# The greatest amorphous thickness that can be regrown ahead of random nucleation

Consider an amorphous film that lies on a crystalline seed and can crystallise by two routes. An epitaxial front advances from the seed and passes on the seed's orientation. Meanwhile grains of random orientation nucleate ahead of the front and grow. The thicker the film, the longer the front needs to cross it, and the more time the grains have. We derive the fraction of material that the grains capture, and from it the greatest thickness that keeps this fraction below a chosen tolerance.

## 1. Premises and conventions

1. **Geometry.** The film fills $0<z<d$ and is unbounded sideways. The seed lies at $z<0$, and the plane $z=d$ is a free surface. Crystallisation leaves the volume unchanged.
2. **Anneal.** The film is wholly amorphous at time $t=0$ and is held at a constant, uniform temperature from then on.
3. **Epitaxy.** The epitaxial front starts as the plane $z=0$ and advances along its normal into amorphous material at a constant speed $v$.
4. **Nucleation.** Nuclei appear as independent random events at a constant rate $J$ per unit amorphous volume and unit time. This rate holds from $t=0$, so there is no nucleation delay. Neither the free surface nor any interface supplies extra nuclei.
5. **Grain growth.** A grain starts with zero size and grows into amorphous material in every direction at the same speed $v$ as the epitaxial front.
6. **Impingement.** Growth stops where two crystals meet, and the boundary between them does not move afterwards.

Let $X(z)$ be the probability that a point at height $z$ belongs to a random grain when crystallisation is complete. It equals the expected share of the plane at that height which the grains occupy, and we call it the **local random fraction**. The **mean random fraction** of the film is

$$\bar X=\frac1d\int_0^d X(z)\,dz .$$

The tolerance is a number $\varepsilon$ with $0<\varepsilon<1$. It can be imposed on $X(z)$ or on $\bar X$, and we treat both cases.

> **Predict.** Before any calculation, form a length from $v$ and $J$. How must the limiting thickness depend on them?

The speed has the dimension length/time, and the nucleation rate has the dimension 1/(length³ × time). The ratio $v/J$ is therefore a length to the fourth power. The premises contain no other material parameter, so the limiting thickness must be $(v/J)^{1/4}$ times a function of $\varepsilon$. The following steps find that function.

## 2. Arrival times

Choose a point $P$ with position $\mathbf r$ and height $z$. If nothing stands in the way, the epitaxial front reaches it at the time

$$T_0(\mathbf r)=\frac zv . \tag{1}$$

If nothing stands in the way, a grain born at position $\mathbf r_i$ and time $t_i$ reaches it at

$$T_i(\mathbf r)=t_i+\frac{\lvert\mathbf r-\mathbf r_i\rvert}{v}. \tag{2}$$

An obstacle cannot make either arrival earlier, because the straight path is the shortest one.

Two complications remain. Nuclei form in amorphous material, whose extent depends on all earlier events. Also, a crystal may find its straight path to $P$ blocked by another crystal.

To handle the first, scatter **candidate** nuclei independently at the rate $J$ throughout the film, regardless of whether the material at the site is still amorphous. A candidate that falls in amorphous material becomes a real nucleus. One that falls in crystal does nothing, and we call it a **phantom**. The real nuclei then appear at the rate $J$ per unit amorphous volume, as premise 4 demands. We assign the time (2) to every candidate, phantoms included, and use the word **source** for the seed or any candidate.

> **Predict.** Suppose we give $P$ to the source with the smallest arrival time and ignore both complications. Can that source turn out to be a phantom, or to be blocked on its way?

It can be neither, and the reason is the equality of the speeds. For any two points $P$ and $Q$ a distance $PQ$ apart, and for any source $k$,

$$T_k(P)\le T_k(Q)+\frac{PQ}{v}. \tag{3}$$

For a candidate this is the triangle inequality applied to (2). For the seed it follows from (1), since two points differ in height by no more than their distance.

Let $w$ be the source with the smallest arrival time at $P$. Ties have zero probability and do not affect $X$. Let $Q$ be any point on the straight path from $w$ to $P$; for the seed, this path is the perpendicular from the plane $z=0$. The path lies inside the film, because a slab is convex. Along it,

$$T_w(P)=T_w(Q)+\frac{PQ}{v}.$$

Now suppose that another source $k$ reached $Q$ first, so that $T_k(Q)<T_w(Q)$. Then (3) gives

$$T_k(P)\le T_k(Q)+\frac{PQ}{v}<T_w(Q)+\frac{PQ}{v}=T_w(P),$$

which contradicts the choice of $w$. Hence every point of the path is still amorphous when $w$ arrives, and the path is free. If $w$ is a candidate, we may put $Q$ at its birthplace. That site was amorphous at the moment of birth, so $w$ is a real nucleus.

Each point thus goes to the source with the smallest arrival time. Two consequences follow. First, a point at height $z$ is crystalline no later than $z/v$, so the whole film is crystalline by the time

$$t_d=\frac dv . \tag{4}$$

Second, **$P$ ends up epitaxial if and only if no candidate has $T_i(P)<z/v$.**

## 3. From a mean number to a probability

Call a candidate with $T_i(P)<z/v$ a **rival** of the seed at $P$, and let $N(z)$ be the mean number of rivals. Candidates are scattered uniformly in space and time, so $N$ is $J$ times the size, in volume × time, of the region in which a rival can be born.

> **Predict.** Is the local random fraction equal to $N$? Consider what happens when a point has two rivals.

A point with two rivals is lost to the seed once but is counted twice in $N$. We therefore need the probability of having no rival at all.

Divide the region into $m$ equal cells. For large $m$, each cell holds a candidate with probability $N/m$, up to terms of order $1/m^2$, and the cells are independent by premise 4. The probability that all are empty is

$$\lim_{m\to\infty}\left(1-\frac Nm\right)^m=e^{-N},$$

which is the Poisson probability of zero events. By the last result of Section 2, this is the probability that $P$ is epitaxial. Therefore

$$X(z)=1-e^{-N(z)}. \tag{5}$$

For $N\ge0$, Taylor's theorem with remainder bounds this expression on both sides:

$$N-\tfrac12N^2\le X\le N. \tag{6}$$

The problem is now reduced to finding $N(z)$.

## 4. Counting the rivals

By (1) and (2), a candidate born at position $\mathbf r'$ and time $t'$ is a rival if

$$t'+\frac{\lvert\mathbf r-\mathbf r'\rvert}{v}<\frac zv ,$$

that is, if

$$\lvert\mathbf r-\mathbf r'\rvert<R,\qquad R=z-vt' . \tag{7}$$

The rivals born at time $t'$ therefore lie in a ball of radius $R$ centred on $P$. The radius is $z$ at $t'=0$ and shrinks to zero at $t'=z/v$.

> **Predict.** At time $t'$ the unobstructed epitaxial front stands at the height $vt'$. Does it cut off part of the ball?

The lowest point of the ball is at the height $z-R=vt'$. The ball touches the plane of the front and does not cross it. In particular, no part of the ball lies in the seed.

The highest point of the ball is at $z+R$, which is at most $2z$. For $z\le d/2$ the ball thus stays below the free surface at all times. We take this case first and return to the upper half of the film in Section 6.

During an interval $dt'$, the mean number of candidates born in the ball is $J\,\tfrac43\pi R^3\,dt'$. Adding up all birth times gives

$$N(z)=J\int_0^{z/v}\frac{4\pi}{3}\,(z-vt')^3\,dt' .$$

> **Predict.** Which power of $z$ will come out, and what becomes of the factor $4\pi/3$?

Change the variable to $R$, with $dt'=-dR/v$. The limits $t'=0$ and $t'=z/v$ become $R=z$ and $R=0$, so

$$N(z)=\frac Jv\int_0^z\frac{4\pi}{3}R^3\,dR=\frac{\pi Jz^4}{3v},\qquad z\le\frac d2 . \tag{8}$$

Three powers of $z$ come from the volume of the ball, and the fourth comes from the time available for nucleation. The integration supplies a factor $1/4$, which turns $4\pi/3$ into $\pi/3$.

Inserting (8) in (5), and writing $t=z/v$ for the time at which the front is due, we obtain

$$X=1-\exp\left(-\frac{\pi Jz^4}{3v}\right)=1-\exp\left(-\frac{\pi}{3}Jv^3t^4\right). \tag{9}$$

The second form is the Kolmogorov–Johnson–Mehl–Avrami law for steady nucleation and three-dimensional growth at constant speed. Thus the random fraction left at height $z$ equals the fraction that an unbounded amorphous solid, with no seed, would have crystallised in the time $z/v$.

## 5. The thickness limit

Take a film thick enough that (9) holds over all the heights of interest. The fraction (9) rises with $z$, so the tolerance is met up to some height and violated above it.

> **Predict.** Solve $X<\varepsilon$ for $z$. When $-\ln(1-\varepsilon)$ is replaced by $\varepsilon$, does the resulting limit err on the safe side or on the unsafe side?

The condition $1-e^{-N}<\varepsilon$ is equivalent to $e^{-N}>1-\varepsilon$. Taking logarithms gives $N<-\ln(1-\varepsilon)$. With (8), this becomes

$$z<d_*,\qquad d_*=\left[\frac{3v}{\pi J}\,\ln\frac{1}{1-\varepsilon}\right]^{1/4}. \tag{10}$$

In a film with $d\ge2d_*$, the length $d_*$ is the thickness regrown before the local random fraction reaches $\varepsilon$.

To simplify it for a small tolerance, write

$$\ln\frac1{1-\varepsilon}=\int_0^\varepsilon\frac{dx}{1-x}=\varepsilon+\frac{\varepsilon^2}{2}+\dots$$

Keeping the first term defines the length

$$d_\varepsilon=\left(\frac{3\varepsilon v}{\pi J}\right)^{1/4}. \tag{11}$$

The integrand lies between $1$ and $1/(1-\varepsilon)$, so the logarithm lies between $\varepsilon$ and $\varepsilon/(1-\varepsilon)$. Taking fourth roots of these bounds and of the series gives

$$1<\frac{d_*}{d_\varepsilon}<(1-\varepsilon)^{-1/4},\qquad \frac{d_*}{d_\varepsilon}=1+\frac{\varepsilon}{8}+O(\varepsilon^2). \tag{12}$$

The replacement errs on the safe side, by a relative amount $\varepsilon/8$ to first order.

Now take a film of any thickness $d$, to be regrown right up to its surface. The free surface can remove part of the ball (7) but cannot add to it, so (8) is an upper bound on $N$ at every height. Together with (6), this gives

$$X(z)\le N(z)\le\frac{\pi Jz^4}{3v}\le\frac{\pi Jd^4}{3v}.$$

The last expression is below $\varepsilon$ when $d<d_\varepsilon$. Under premises 1 to 6, we have the central result:

$$\boxed{\;d<\left(\frac{3\varepsilon v}{\pi J}\right)^{1/4}\quad\Longrightarrow\quad X(z)<\varepsilon\ \text{ at every height}\;} \tag{13}$$

The same length has two meanings. To leading order in $\varepsilon$, it is the greatest thickness that can be regrown within a much thicker film before the local fraction reaches $\varepsilon$. For a film regrown up to its free surface, it is a thickness that guarantees the tolerance. The next two sections find how much margin this guarantee contains.

## 6. The effect of the free surface

> **Predict.** Put $P$ on the free surface, at $z=d$. By what factor does its mean number of rivals differ from $\pi Jd^4/(3v)$?

Every ball is then centred on the surface, and half of it lies outside the film, where there are no candidates. The factor is $1/2$. The general formula for the upper half of the film must reproduce this value.

Let $h=d-z$ be the depth of $P$ below the surface, with $z>d/2$ and hence $h<z$. A ball with $R>h$ sticks out of the film. Slice the protruding cap into discs at a height $y$ above $P$, each of area $\pi(R^2-y^2)$. The volume of the cap is

$$V_{\rm cap}=\int_h^R\pi(R^2-y^2)\,dy=\frac\pi3(R-h)^2(2R+h).$$

This volume must be removed for all radii from $h$ to $z$. With $s=R-h$, we have $2R+h=2s+3h$, and so

$$\int_h^zV_{\rm cap}\,dR=\frac\pi3\int_0^{z-h}(2s^3+3hs^2)\,ds=\frac\pi6(z-h)^3(z+h).$$

Since $z-h=2z-d$ and $z+h=d$, subtracting $J/v$ times this integral from (8) gives

$$N(z)=\frac{\pi J}{3v}\left[z^4-\frac d2\,(2z-d)^3\right],\qquad \frac d2\le z\le d. \tag{14}$$

Introduce the reduced height $\xi$ and the dimensionless group $\Lambda$:

$$\xi=\frac zd,\qquad \Lambda=\frac{\pi Jd^4}{3v}=\varepsilon\left(\frac{d}{d_\varepsilon}\right)^4. \tag{15}$$

The bracket in (14), divided by $d^4$, is

$$\xi^4-\tfrac12(2\xi-1)^3=\xi^4-4\xi^3+6\xi^2-3\xi+\tfrac12=(1-\xi)^4+\xi-\tfrac12 .$$

Equations (8) and (14) therefore combine into

$$N=\Lambda\,g(\xi),\qquad g(\xi)=\begin{cases}\xi^4, & 0\le\xi\le\tfrac12,\\ (1-\xi)^4+\xi-\tfrac12, & \tfrac12\le\xi\le1.\end{cases} \tag{16}$$

Both branches give $1/16$ at $\xi=1/2$. At the surface $g(1)=1/2$, as predicted.

> **Predict.** A point nearer the surface waits longer for the front, but it has less material above it in which rivals can be born. Is the random fraction largest at the surface or somewhere below it?

On the lower branch the slope is $4\xi^3$, which is positive for $\xi>0$. On the upper branch,

$$g'(\xi)=1-4(1-\xi)^3\ge\tfrac12 ,$$

because $1-\xi\le1/2$ there. The longer wait outweighs the loss of material, and the local fraction is largest at the surface:

$$X(d)=1-e^{-\Lambda/2}. \tag{17}$$

The tolerance is met at every height if and only if $\Lambda/2<-\ln(1-\varepsilon)$. Comparison with (10) turns this into

$$d<2^{1/4}d_* . \tag{18}$$

To leading order in $\varepsilon$, the limit is $2^{1/4}d_\varepsilon$. It exceeds the guaranteed thickness (13) by the factor 1.19.

## 7. The mean random fraction

> **Predict.** If $g$ were equal to $\xi^4$ throughout, its average over the film would be $1/5$. Is the true average larger or smaller, and what does that do to the permitted thickness?

The caps reduce $g$, so the average is smaller and the permitted thickness is larger. Using the form of $g$ in which the cap appears as a subtraction,

$$\int_0^1g\,d\xi=\int_0^1\xi^4\,d\xi-\frac12\int_{1/2}^1(2\xi-1)^3\,d\xi=\frac15-\frac1{16}=\frac{11}{80}. \tag{19}$$

By (5) and (16), the mean random fraction is

$$\bar X=\int_0^1\left[1-e^{-\Lambda g(\xi)}\right]d\xi . \tag{20}$$

Apply the bounds (6) under the integral. Since $g\le1/2$, we have $N^2/2\le N\Lambda/4$, and therefore

$$\frac{11}{80}\Lambda\left(1-\frac\Lambda4\right)\le\bar X\le\frac{11}{80}\Lambda=\frac{11\pi Jd^4}{240\,v}. \tag{21}$$

The upper bound shows that $\bar X<\varepsilon$ is guaranteed when $\Lambda<80\varepsilon/11$. By (15), this means

$$d<\left(\frac{80}{11}\right)^{1/4}d_\varepsilon . \tag{22}$$

The mean fraction (20) rises steadily from zero as $\Lambda$ grows, and the ratio of the two bounds in (21) tends to one as $\Lambda\to0$. Hence (22) is also the limiting thickness to leading order in $\varepsilon$. It exceeds $d_\varepsilon$ by the factor 1.64.

The three limits (11), (18) and (22) share the leading dependence $(\varepsilon v/J)^{1/4}$. Their prefactors differ because they apply the tolerance to an interior plane, to the free surface and to the film as a whole.

## 8. A check by following one grain

So far we have fixed a point and counted the grains that could take it. The coefficient in (21) can also be found by fixing a grain and measuring the volume that it takes.

> **Predict.** A single grain nucleates ahead of the front. Does the front eventually close over it? What shape does the grain have in the end?

Let the grain be born when the front stands at height $a$, so that its birth time is $a/v$. Let its birthplace lie a distance $b>0$ ahead of the front, at height $a+b$. Denote by $\rho$ the sideways distance from the birthplace. By (1) and (2), the grain beats the seed wherever

$$\sqrt{\rho^2+(z-a-b)^2}<z-a .$$

Squaring and subtracting $(z-a-b)^2$ from both sides gives

$$\rho^2<2b\left(z-a-\frac b2\right). \tag{23}$$

This is the inside of a paraboloid whose tip lies halfway between the birthplace and the position of the front at birth. Its cross-section $\pi\rho^2$ grows linearly with height, so the front does not close over an isolated grain. The grain reaches the surface, and its volume is

$$V=\int_{a+b/2}^d2\pi b\left(z-a-\frac b2\right)dz=\pi b\left(L-\frac b2\right)^2,\qquad L=d-a .$$

Per unit film area, the mean number of candidates in the ranges $da$ and $db$ is $(J/v)\,da\,db$, with $0<a<d$ and $0<b<L$. The integral over $b$ is

$$\int_0^L\pi b\left(L-\frac b2\right)^2db=\pi L^4\left(\frac12-\frac13+\frac1{16}\right)=\frac{11\pi}{48}L^4 .$$

Integrating over $a$, or equivalently over $L$, and dividing by $d$ gives the summed volume of the paraboloids per unit film volume:

$$\frac{J}{vd}\int_0^d\frac{11\pi}{48}L^4\,dL=\frac{11\pi Jd^4}{240\,v}.$$

This agrees with the upper bound in (21). It must do so, because $N(z)$ is the mean number of paraboloids that cover a point at height $z$.

The same description gives the number $n$ of grains per unit film area. The mean number of candidates born ahead of the plane of the front is, per unit area,

$$\frac Jv\int_0^d(d-a)\,da=\frac{Jd^2}{2v}.$$

Such a candidate is a phantom if an earlier grain has already reached its site. That grain has then beaten the seed to the site, an event whose probability is at most $X(d)$. With (17) we obtain

$$e^{-\Lambda/2}\,\frac{Jd^2}{2v}\le n\le\frac{Jd^2}{2v}. \tag{24}$$

For small $\Lambda$, the number of grains per area thus grows as $d^2$, while the random fraction grows as $d^4$. A film that satisfies (13) still contains grains, and (24) says how many.

## 9. What moves the limit

> **Predict.** By what factor must $J$ fall, at fixed $v$ and $\varepsilon$, to double the permitted thickness?

By (11), it must fall by the factor $2^4=16$. Raising $v$ by that factor at fixed $J$ has the same effect. Multiplying $v$ and $J$ by a common factor changes the time (4) and leaves the thickness limit unchanged.

To compare anneals at different constant temperatures $T$, add the premise that both rates follow Arrhenius laws,

$$v=v_0\,e^{-E_v/k_BT},\qquad J=J_0\,e^{-E_J/k_BT},$$

where $k_B$ is the Boltzmann constant, and the prefactors and the positive activation energies $E_v$ and $E_J$ are constants.

> **Predict.** Cooling slows both processes. Under what condition does it raise the thickness limit?

Substitution in (11) gives

$$d_\varepsilon=\left(\frac{3\varepsilon v_0}{\pi J_0}\right)^{1/4}\exp\left(\frac{E_J-E_v}{4k_BT}\right),\qquad \frac{d_\varepsilon}{v}\propto\exp\left(\frac{E_J+3E_v}{4k_BT}\right). \tag{25}$$

Cooling raises the limit if $E_J>E_v$, because nucleation then slows more than growth does. It lowers the limit if $E_J<E_v$. In both cases the time needed to regrow the limiting thickness becomes longer.

> **Predict.** Change premise 4 so that the nucleation rate is zero until a time $\tau$ and equal to $J$ afterwards. What happens to the limit?

The argument of Sections 2 and 3 is unaffected, and the integral over birth times now starts at $\tau$. There are no rivals for $z\le v\tau$. At greater heights, where the balls stay inside the film,

$$N(z)=J\int_\tau^{z/v}\frac{4\pi}{3}(z-vt')^3\,dt'=\frac{\pi J}{3v}(z-v\tau)^4 .$$

The length $d_\varepsilon$ is replaced by $v\tau+d_\varepsilon$, since the front covers the distance $v\tau$ before any grain appears. The condition (13), derived without a delay, therefore remains sufficient when such a delay is present.

## 10. Numerical illustration

Take a model of a deposited amorphous silicon film that is regrown from a seed at 850 K and obeys premises 1 to 6. At this temperature we assume a growth speed $v$ of 0.5 nm/s, common to the front and the grains, and we assume a steady nucleation rate $J$ of 1.0 × 10⁹ cm⁻³ s⁻¹. Both are assumed parameters, so the results belong to the model and are not measured properties of silicon. Set the tolerance $\varepsilon$ to 0.01.

The length found by dimensional analysis, $(v/J)^{1/4}$, is 841 nm. Equation (11) multiplies it by $(3\varepsilon/\pi)^{1/4}$, which is 0.313. The thickness limit $d_\varepsilon$ is therefore **263 nm**, and by (4) a film of this thickness is crystalline after 526 s. Keeping the logarithm, as in (10), raises the length by 0.13 %, in line with the first-order correction $\varepsilon/8$ in (12).

> **Predict.** For a film of thickness $d_\varepsilon$, estimate the random fraction at the surface and the mean random fraction. Then decide whether a film twice as thick meets the tolerance in either sense.

At $d=d_\varepsilon$, equation (15) gives $\Lambda=\varepsilon$. The surface fraction is then close to $\varepsilon/2$, and the mean fraction is close to $11\varepsilon/80$. Doubling the thickness multiplies $\Lambda$ by 16. The table gives the values from (4), (15), (17) and (20).

| Film | $d$ (nm) | $t_d$ (s) | $\Lambda$ | $X(d)$ (%) | $\bar X$ (%) |
|---|---|---|---|---|---|
| $d_\varepsilon$ | 263 | 526 | 0.0100 | 0.499 | 0.137 |
| $2^{1/4}d_\varepsilon$ | 313 | 625 | 0.0200 | 0.995 | 0.274 |
| $(80/11)^{1/4}d_\varepsilon$ | 432 | 863 | 0.0727 | 3.57 | 0.989 |
| $2d_\varepsilon$ | 526 | 1050 | 0.160 | 7.69 | 2.15 |

The first film meets the tolerance at every height, as (13) guarantees. By (24), it contains on average between 6.88 × 10⁶ and 6.91 × 10⁶ grains per cm². In the second film the surface fraction lies just below the tolerance. In the third the surface fraction exceeds the tolerance, while the mean fraction lies just below it. The fourth film, at 526 nm, exceeds the tolerance both at its surface and on average.

The thickness $d$ is varied in the plot, with $v$ and $J$ held at the values above, to compare the fraction (9) at the height $z=d$ inside a much thicker film, the surface fraction (17) and the mean fraction (20). While they are small, all three grow as $d^4$ and form parallel lines on the logarithmic axes. They reach the tolerance of 1 % close to the three limits derived above, 263 nm, 313 nm and 432 nm respectively.

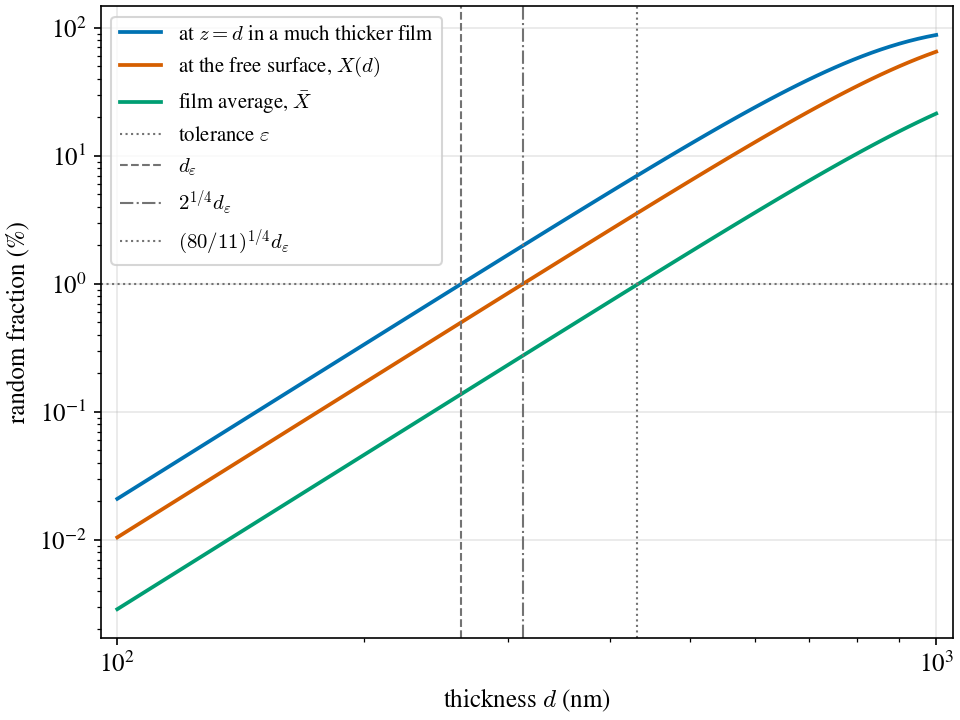

